## Open-short de-embedding of a silicon varactor at 1 GHz

### Problem

I have one-port admittance readings of a reverse-biased p⁺n silicon varactor, with the reference plane at the probe tips. Two dummy structures, an open and a short, have the same pads and leads. I want the varactor's own admittance, its junction capacitance and series resistance, and the donor density of its n side.

I use the time factor $e^{j\omega t}$, so a capacitor has admittance $+j\omega C$. I write $Y=G+jB$ and count reverse bias $V$ as positive. The made-up readings at 1 GHz are:

| Structure | Bias (V) | $G$ (mS) | $B$ (mS) |
|---|---:|---:|---:|
| Open, $Y_o$ | – | 0.02 | 0.75 |
| Short, $Y_s$ | – | 800.02 | −599.25 |
| Varactor, $Y_{m1}$ | 1 | 0.4567 | 11.4618 |
| Varactor, $Y_{m2}$ | 3 | 0.2156 | 8.1194 |

The junction area is $A=$ 2500 µm². For silicon I take the relative static permittivity $\varepsilon_r=$ 11.7 (compiled value, Ioffe Institute, 300 K), and $\varepsilon=\varepsilon_r\varepsilon_0$.

My premises are:

- The pad admittance $Y_p$ shunts the probe terminals. The lead impedance $Z_\ell$ lies between the pad and the device.
- $Y_p$ and $Z_\ell$ are the same in all three structures. The open has zero device admittance and the short has zero device impedance.
- The varactor is a resistance $R_d$ in series with a junction capacitance $C$.
- The n side is uniformly doped with fully ionised donors of density $N$. Depletion on the p⁺ side is neglected, and the depletion approximation holds.
- No dc current flows, so the whole applied bias change appears across the junction. The capacitance at the test frequency equals the quasi-static one.

### Solution

**1. From the circuit to the formula.** Seen from the probe, the pad is in parallel with a branch that contains the lead and the device in series. Parallel admittances add and series impedances add, so

$$Y_m=Y_p+\frac{1}{Z_\ell+1/Y_d}.$$

In the open no current flows through the lead, which leaves

$$Y_o=Y_p.$$

In the short the lead ends at zero voltage, which gives

$$Y_s=Y_p+\frac{1}{Z_\ell}.$$

I subtract the open from the other two readings and invert:

$$\frac{1}{Y_m-Y_o}=Z_\ell+\frac{1}{Y_d},\qquad \frac{1}{Y_s-Y_o}=Z_\ell.$$

The difference of these two impedances is $1/Y_d$. Hence

$$\boxed{Y_d=\left[\frac{1}{Y_m-Y_o}-\frac{1}{Y_s-Y_o}\right]^{-1}}$$

provided that the denominators are nonzero. The order follows from the circuit: the outer shunt element comes off as an admittance, then the inner series element comes off as an impedance.

**2. The lead.** The short minus the open gives

$$Z_\ell=\frac{1}{Y_s-Y_o},$$

with real part 0.800 Ω and imaginary part 0.600 Ω. Read as a series inductance, the imaginary part is $L_\ell=\operatorname{Im}Z_\ell/\omega=$ 0.0955 nH. The open reading corresponds to a pad capacitance $C_p=B_o/\omega=$ 119 fF.

**3. The device.** I first form $Z_a=1/(Y_m-Y_o)$, which still contains the lead, and then $Z_d=Z_a-Z_\ell$:

| Bias (V) | $\operatorname{Re}Z_a$ (Ω) | $\operatorname{Im}Z_a$ (Ω) | $\operatorname{Re}Z_d$ (Ω) | $\operatorname{Im}Z_d$ (Ω) |
|---:|---:|---:|---:|---:|
| 1 | 3.80 | −93.20 | 3.00 | −93.80 |
| 3 | 3.60 | −135.6 | 2.80 | −136.2 |

Inverting $Z_d$ gives the requested admittances. At 1 V, $G_d=$ 0.341 mS and $B_d=$ 10.65 mS. At 3 V, $G_d=$ 0.151 mS and $B_d=$ 7.339 mS.

For the series model, $Z_d=R_d+1/(j\omega C)=R_d-j/(\omega C)$. Therefore

$$R_d=\operatorname{Re}Z_d,\qquad C=-\frac{1}{\omega\operatorname{Im}Z_d}.$$

I get $C_1=$ 1.697 pF with $R_{d1}=$ 3.00 Ω, and $C_2=$ 1.169 pF with $R_{d2}=$ 2.80 Ω.

As a check I put $R_{d1}$ and $C_1$ back into the full circuit with the extracted pad and lead. The circuit returns both parts of $Y_{m1}$.

**4. The donor density.** At distance $x$ from the junction, the field magnitude in the depleted n side is $qN(W-x)/\varepsilon$. With built-in voltage $V_{bi}$, its integral over the depletion width $W$ is

$$V_{bi}+V=\int_0^W\frac{qN(W-x)}{\varepsilon}\,dx=\frac{qNW^2}{2\varepsilon}.$$

The depletion charge has magnitude $qNAW$, so

$$C=qNA\frac{dW}{dV}=\frac{\varepsilon A}{W},\qquad \frac{1}{C^2}=\frac{2(V_{bi}+V)}{q\varepsilon NA^2}.$$

Subtracting the relation at the two biases eliminates $V_{bi}$:

$$N=\frac{2(V_2-V_1)}{q\varepsilon A^2\left(C_2^{-2}-C_1^{-2}\right)}.$$

The widths are $W_1=$ 153 nm and $W_2=$ 222 nm, and the density is $N=$ 1.00 × 10¹⁷ cm⁻³.

The units close: $q\varepsilon A^2C^{-2}$ has units C·(F/m)·m⁴/F² = C·m³/F = V·m³, so dividing a voltage by it leaves m⁻³.

**5. What each correction does to the profile.** I repeat the density calculation with $C=B_m/\omega$ (no correction) and with $C=(B_m-B_o)/\omega$ (open subtraction):

| Treatment | $C_1$ (pF) | $C_2$ (pF) | $N$ (cm⁻³) |
|---|---:|---:|---:|
| No correction | 1.824 | 1.292 | 1.293 × 10¹⁷ |
| Open subtraction | 1.705 | 1.173 | 1.007 × 10¹⁷ |
| Open and short | 1.697 | 1.169 | 1.002 × 10¹⁷ |

Without correction the density comes out 29.0 % too high relative to the fully de-embedded result. After open subtraction the excess is 0.56 %.

The pad's effect follows from the slope. For a bias-dependent capacitance $C$ and a constant parallel $C_p$,

$$\frac{d(C+C_p)^{-2}}{dV}=-\frac{2}{(C+C_p)^3}\frac{dC}{dV}.$$

Since the inferred density is inversely proportional to this slope, the pad multiplies the local density by

$$\frac{N_{\text{with pad}}}{N_{\text{without pad}}}=\left(1+\frac{C_p}{C}\right)^3.$$

With the open-subtracted capacitances this factor is 1.225 at 1 V and 1.337 at 3 V. The ratio of the first two densities in the table, 1.283, lies between them, as Cauchy's mean value theorem requires for a two-point slope.

The local factor rises steadily with reverse bias and crosses the two-point ratio between the two readings. The curve is $(1+C_p/C)^3$ with $C_p$ fixed at 119 fF, and $C^{-2}$ runs linearly in $V$ between the open-subtracted values, as uniform doping requires. An uncorrected pad would therefore make this uniform n side look more heavily doped at larger depletion widths.

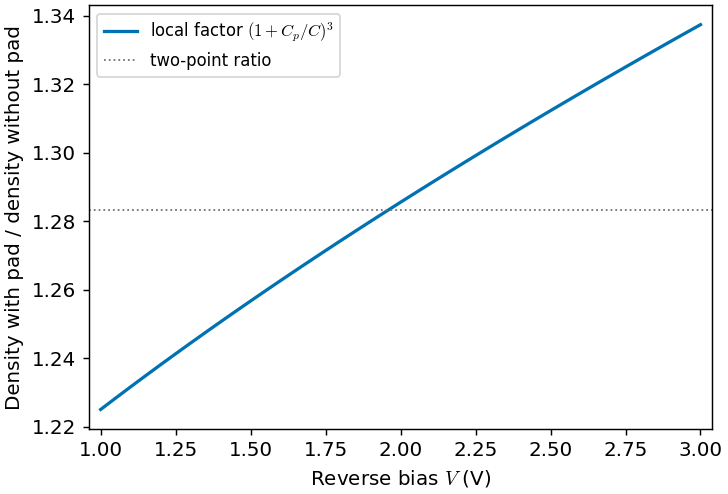

**Result.** Within the stated circuit and junction model, the varactor has $C_1=$ 1.697 pF at 1 V, $C_2=$ 1.169 pF at 3 V, and $N=$ 1.00 × 10¹⁷ cm⁻³.